# The compensation window of iron-doped semi-insulating layers

A layer with residual shallow donors conducts through their electrons. Iron supplies a deep acceptor level that takes these electrons up. This guide derives how many free carriers remain, and between which limits of the net donor density the layer stays semi-insulating. At each **Predict** prompt, stop and write down your answer before reading on.

## Premises and conventions

The layer is homogeneous, in thermal equilibrium at temperature $T$, and considered in a region without space charge.

- $N_D$ and $N_A$ are the densities of shallow donors and shallow acceptors, all of them ionised. Their difference $s=N_D-N_A$ is the net shallow donor density and may have either sign.
- $N_{\mathrm{Fe}}$ is the density of active iron, meaning iron centres that can exchange one electron with the bands. Each centre is either neutral or singly negative. Neutral and negative densities are $N^0$ and $N^-$, with $N^0+N^-=N_{\mathrm{Fe}}$.
- $E_T$ is the energy needed to bring one electron into a neutral centre, on the same scale as the band edges $E_C$ and $E_V$ and the Fermi level $E_F$. The neutral and negative states have degeneracies $g_0$ and $g_-$.
- Both bands are parabolic and non-degenerately occupied. With effective densities of states $N_C$ and $N_V$,

$$n=N_C\,e^{-(E_C-E_F)/kT},\qquad p=N_V\,e^{-(E_F-E_V)/kT}.$$

Multiplying the two densities removes $E_F$:

$$np=n_i^2=N_CN_V\,e^{-E_g/kT},\qquad E_g=E_C-E_V.$$

- The mobilities $\mu_n$ and $\mu_p$ are constants, and $q$ is the positive elementary charge. A layer is called semi-insulating here if its resistivity is at least a chosen value $\rho^*$.

## Step 1: balance the charge

**Predict.** Which densities carry negative charge, and which carry positive charge?

Electrons, ionised shallow acceptors and negative iron centres are negative. Holes and ionised shallow donors are positive. Neutrality therefore reads

$$n+N_A+N^-=p+N_D ,$$

or, with the definition of $s$,

$$N^-=s+p-n. \tag{1}$$

If the free carriers are few, the iron holds nearly the whole net donor charge. How few they must be is settled in Step 4.

## Step 2: fill the iron level

A centre exchanges electrons with a reservoir at chemical potential $E_F$. Taking the neutral state as the zero of energy, its statistical weight is $g_0$. The negative state has one more electron and energy $E_T$, so its weight is $g_-e^{-(E_T-E_F)/kT}$. The ratio of the two populations equals the ratio of the weights:

$$\frac{N^-}{N^0}=\frac{g_-}{g_0}\,e^{(E_F-E_T)/kT}.$$

**Predict.** The Fermi level is not known yet. Which density can replace it?

The electron density can, because $e^{E_F/kT}=(n/N_C)\,e^{E_C/kT}$. Insertion gives

$$\frac{N^-}{N^0}=\frac{n}{n_1},\qquad n_1=\frac{g_0}{g_-}\,N_C\,e^{-(E_C-E_T)/kT}. \tag{2}$$

The density $n_1$ contains both the depth of the level and its degeneracy ratio. Setting $n=n_1$ shows its meaning: it is the electron density at which half of the iron is negative.

With $N^0=N_{\mathrm{Fe}}-N^-$, equation (2) becomes

$$N^-=N_{\mathrm{Fe}}\,\frac{n}{n+n_1}. \tag{3}$$

## Step 3: one relation between doping and carriers

Put (3) into (1) and use $p=n_i^2/n$. The net donor density belonging to a given electron density is

$$s=S(n)=N_{\mathrm{Fe}}\,\frac{n}{n+n_1}+n-\frac{n_i^2}{n}. \tag{4}$$

**Predict.** Could one value of $s$ belong to two different electron densities?

Differentiate:

$$\frac{dS}{dn}=\frac{N_{\mathrm{Fe}}\,n_1}{(n+n_1)^2}+1+\frac{n_i^2}{n^2}>0 .$$

$S$ rises strictly. It tends to $-\infty$ as $n\to0$ and to $+\infty$ as $n\to\infty$. Each real $s$ therefore belongs to one positive $n$, and limits on $n$ translate directly into limits on $s$.

## Step 4: the compensation formula

Write $\delta=n-p$. Equation (1) then says $N^-=s-\delta$ and $N^0=N_{\mathrm{Fe}}-s+\delta$, and (2) gives

$$n=n_1\,\frac{s-\delta}{N_{\mathrm{Fe}}-s+\delta}. \tag{5}$$

**Predict.** Under which two conditions can $\delta$ be dropped?

It must be small compared with $s$ in the numerator and small compared with $N_{\mathrm{Fe}}-s$ in the denominator. For $0<s<N_{\mathrm{Fe}}$ this leaves

$$\boxed{\,n\simeq n_a=n_1\,\frac{s}{N_{\mathrm{Fe}}-s}\,} \tag{6}$$

The conditions refer to the unknown $\delta$, but they can be checked from $n_a$ alone. Let $p_a=n_i^2/n_a$. By the definition of $n_a$, the iron term in (4) equals $s$ at $n=n_a$, so

$$S(n_a)=s+n_a-p_a .$$

Suppose $n_a>n_i$. Then $n_a>p_a$ and $S(n_a)>s$, which puts the true $n$ below $n_a$. At $n=n_i$ the last two terms of (4) cancel, and

$$S(n_i)=N_{\mathrm{Fe}}\frac{n_i}{n_i+n_1}<N_{\mathrm{Fe}}\frac{n_a}{n_a+n_1}=s ,$$

which puts the true $n$ above $n_i$. Since $n-n_i^2/n$ rises with $n$, it follows that $0<\delta<n_a-p_a$. For $n_a<n_i$ all these inequalities reverse, and for $n_a=n_i$ one has $\delta=0$. In every case

$$|\delta|\le|n_a-p_a| . \tag{7}$$

Dividing (5) by (6) gives

$$\frac{n}{n_a}=\frac{1-\delta/s}{1+\delta/(N_{\mathrm{Fe}}-s)} .$$

Define $\varepsilon$ as $|n_a-p_a|$ divided by the smaller of $s$ and $N_{\mathrm{Fe}}-s$. If $\varepsilon<1$, the ratio $n/n_a$ lies between $(1-\varepsilon)/(1+\varepsilon)$ and its reciprocal. Formula (6) is justified wherever $\varepsilon\ll1$.

The Fermi level follows from (2) and (6):

$$E_F\simeq E_T+kT\ln\!\left(\frac{g_0}{g_-}\,\frac{s}{N_{\mathrm{Fe}}-s}\right). \tag{8}$$

It depends on the doping through a logarithm, so it stays near $E_T$ while $s$ and $N_{\mathrm{Fe}}-s$ are comparable.

## Step 5: what happens at the two ends

**Predict.** Formula (6) gives $n\to0$ as $s\to0$. Does the resistivity then grow without limit?

It does not, because holes take over. With $p_1=n_i^2/n_1$, the hole density that accompanies (6) is

$$p_a=p_1\,\frac{N_{\mathrm{Fe}}-s}{s}. \tag{9}$$

Electrons increase towards the end $s=N_{\mathrm{Fe}}$, and holes increase towards the end $s=0$. Close to either end $\varepsilon$ is no longer small, and (4) replaces (6).

Beyond the ends, neutrality (1) gives strict bounds:

- If $s>N_{\mathrm{Fe}}$, then $N^-<N_{\mathrm{Fe}}$ implies $n=s-N^-+p>s-N_{\mathrm{Fe}}$. The iron is exhausted, and the excess donors supply free electrons.
- If $s<0$, then $p=|s|+N^-+n>|s|$. A deep acceptor cannot compensate an excess of shallow acceptors, so free holes appear.

The ends of the interval are thus limits of compensation. The resistivity limits also depend on $\rho^*$, and the next step finds them.

## Step 6: the window for a required resistivity

The conductivity is $q(\mu_nn+\mu_pp)$. Requiring a resistivity of at least $\rho^*$ means

$$\mu_n n+\mu_p\frac{n_i^2}{n}\le K,\qquad K=\frac{1}{q\rho^*}. \tag{10}$$

**Predict.** Can every $\rho^*$ be reached by adjusting the doping?

The arithmetic mean of two positive numbers is at least their geometric mean. The left side of (10) is therefore at least $2n_i\sqrt{\mu_n\mu_p}$, with equality at $n=n_i\sqrt{\mu_p/\mu_n}$. The largest resistivity within the model is

$$\rho_{\max}=\frac{1}{2q\,n_i\sqrt{\mu_n\mu_p}} . \tag{11}$$

For $\rho^*<\rho_{\max}$, multiply (10) by $n$ to obtain $\mu_nn^2-Kn+\mu_pn_i^2\le0$. This holds between the two roots

$$n_+=\frac{K+\sqrt{K^2-4\mu_n\mu_pn_i^2}}{2\mu_n},\qquad
n_-=\frac{2\mu_pn_i^2}{K+\sqrt{K^2-4\mu_n\mu_pn_i^2}} . \tag{12}$$

The second form follows from the product of the roots, $n_+n_-=\mu_pn_i^2/\mu_n$. Because $S$ rises strictly, the interval $n_-\le n\le n_+$ becomes

$$\boxed{\,S(n_-)\le s\le S(n_+)\,} \tag{13}$$

with $S$ from (4). This is the compensation window for the chosen resistivity.

**Predict.** Must the lower edge be positive?

Write $p_-=n_i^2/n_-$. Equation (4) makes the lower edge negative when $p_->n_-+N_{\mathrm{Fe}}n_-/(n_-+n_1)$. A sufficiently lenient criterion therefore admits a small net acceptor density, as long as the holes it leaves are within the allowance.

## Step 7: read the window as an iron budget

In growth, $s$ may be set by the background while the iron density is adjustable. Insert (4) into $s\le S(n_+)$ and solve for $N_{\mathrm{Fe}}$. Since $n_+/(n_++n_1)$ is positive, the inequality keeps its direction. The other edge is treated in the same way:

$$\left(s-n_++\frac{n_i^2}{n_+}\right)\!\left(1+\frac{n_1}{n_+}\right)\le N_{\mathrm{Fe}}\le\left(s-n_-+\frac{n_i^2}{n_-}\right)\!\left(1+\frac{n_1}{n_-}\right). \tag{14}$$

**Predict.** Why is there an upper bound on iron?

At fixed $s>0$, additional iron lowers the filled fraction of the level. By (3) this lowers $n$, and $np=n_i^2$ raises $p$. Past the upper bound, hole conduction breaks the criterion.

## Numerical illustration: a model Fe-doped GaInAsP layer on InP

The model layer is at 300 K and has these assumed parameters: band gap 1.1 eV, iron level 0.5 eV below the conduction band, degeneracy ratio $g_0/g_-$ = 1.2, electron mass 0.06 and hole density-of-states mass 0.5 in units of the free-electron mass, and mobilities $\mu_n$ = 3000 and $\mu_p$ = 100 cm²/(V s). The results are those of the model.

The exercise specifies an active iron density of 5 × 10¹⁶ cm⁻³ and a net donor density of 10¹⁶ cm⁻³.

**Band quantities.** For a parabolic band of mass $m$, the effective density of states is $2(2\pi mkT/h^2)^{3/2}$. This gives $N_C$ = 3.69 × 10¹⁷ cm⁻³ and $N_V$ = 8.87 × 10¹⁸ cm⁻³. Hence $n_i$ = 1.04 × 10⁹ cm⁻³, $n_1$ = 1.76 × 10⁹ cm⁻³ and $p_1$ = 6.16 × 10⁸ cm⁻³.

**Predict.** Iron exceeds the net donors here. Is the Fermi level above or below $E_T$?

**Carriers.** Formula (6) gives $n_a$ = 4.41 × 10⁸ cm⁻³, and (9) gives $p_a$ = 2.46 × 10⁹ cm⁻³. From (8), $E_F-E_T$ = −31.1 meV, so the Fermi level is below the iron level. The resistivity is 3.98 × 10⁶ Ω cm.

The check from Step 4 yields $\varepsilon$ = 2.0 × 10⁻⁷, so dropping $\delta$ is justified at this doping.

**Window.** By (11) the largest resistivity is 5.47 × 10⁶ Ω cm, reached at $s$ = 4.87 × 10¹⁵ cm⁻³. Three smaller requirements give these edges from (12) and (13):

| Required resistivity (Ω cm) | Lower edge of $s$ (cm⁻³) | Upper edge of $s$ (cm⁻³) | Upper edge divided by $N_{\mathrm{Fe}}$ |
|---|---|---|---|
| 10⁶ | 4.92 × 10¹⁴ | 2.70 × 10¹⁶ | 0.539 |
| 10⁵ | 4.86 × 10¹³ | 4.61 × 10¹⁶ | 0.922 |
| 10⁴ | −1.31 × 10¹² | 4.96 × 10¹⁶ | 0.992 |

The strictest requirement has the narrowest window, and its upper edge lies well inside the interval from 0 to $N_{\mathrm{Fe}}$. The most lenient one has a negative lower edge, as Step 6 allowed. Even at the edges of its window, the electron and hole densities are below a thousandth of $N_C$ and $N_V$, which agrees with the non-degenerate premise.

The resistivity that follows from (6) and (9) is plotted against the net donor density, with the active iron density held at 5 × 10¹⁶ cm⁻³ and the temperature at 300 K. It passes through a single maximum and meets the requirement of 10⁶ Ω cm only between the two marked edges. Hole conduction lowers it towards small $s$, and electron conduction lowers it towards $N_{\mathrm{Fe}}$.

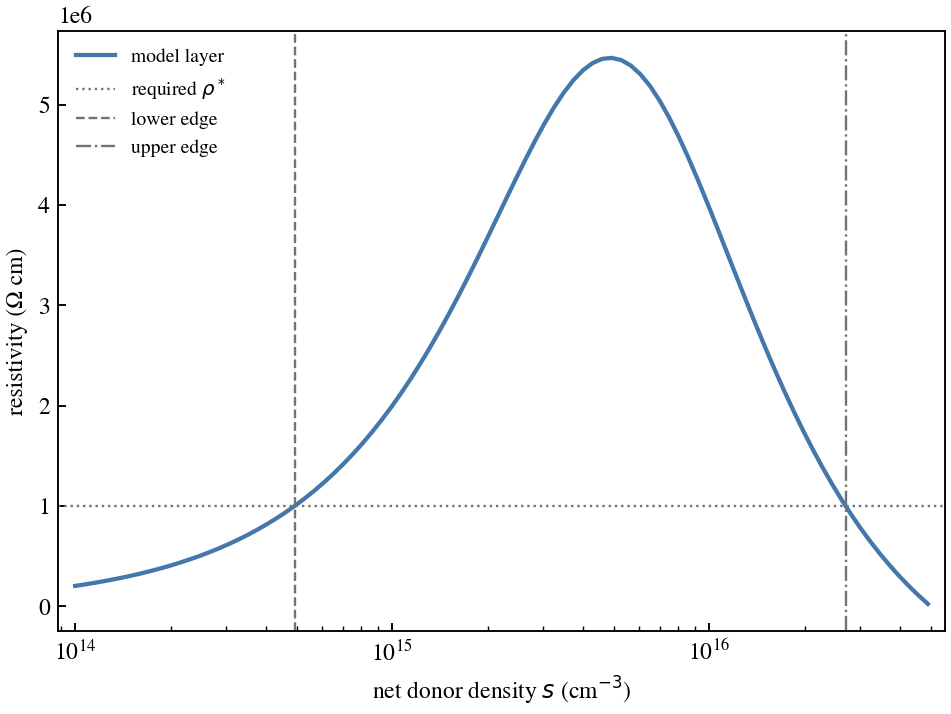

**Iron budget.** Keep the net donor density at 10¹⁶ cm⁻³ and require 10⁶ Ω cm. Equation (14) then allows active iron densities from 1.85 × 10¹⁶ to 1.02 × 10¹⁸ cm⁻³. The specified iron density lies between these bounds, so the model layer meets the requirement.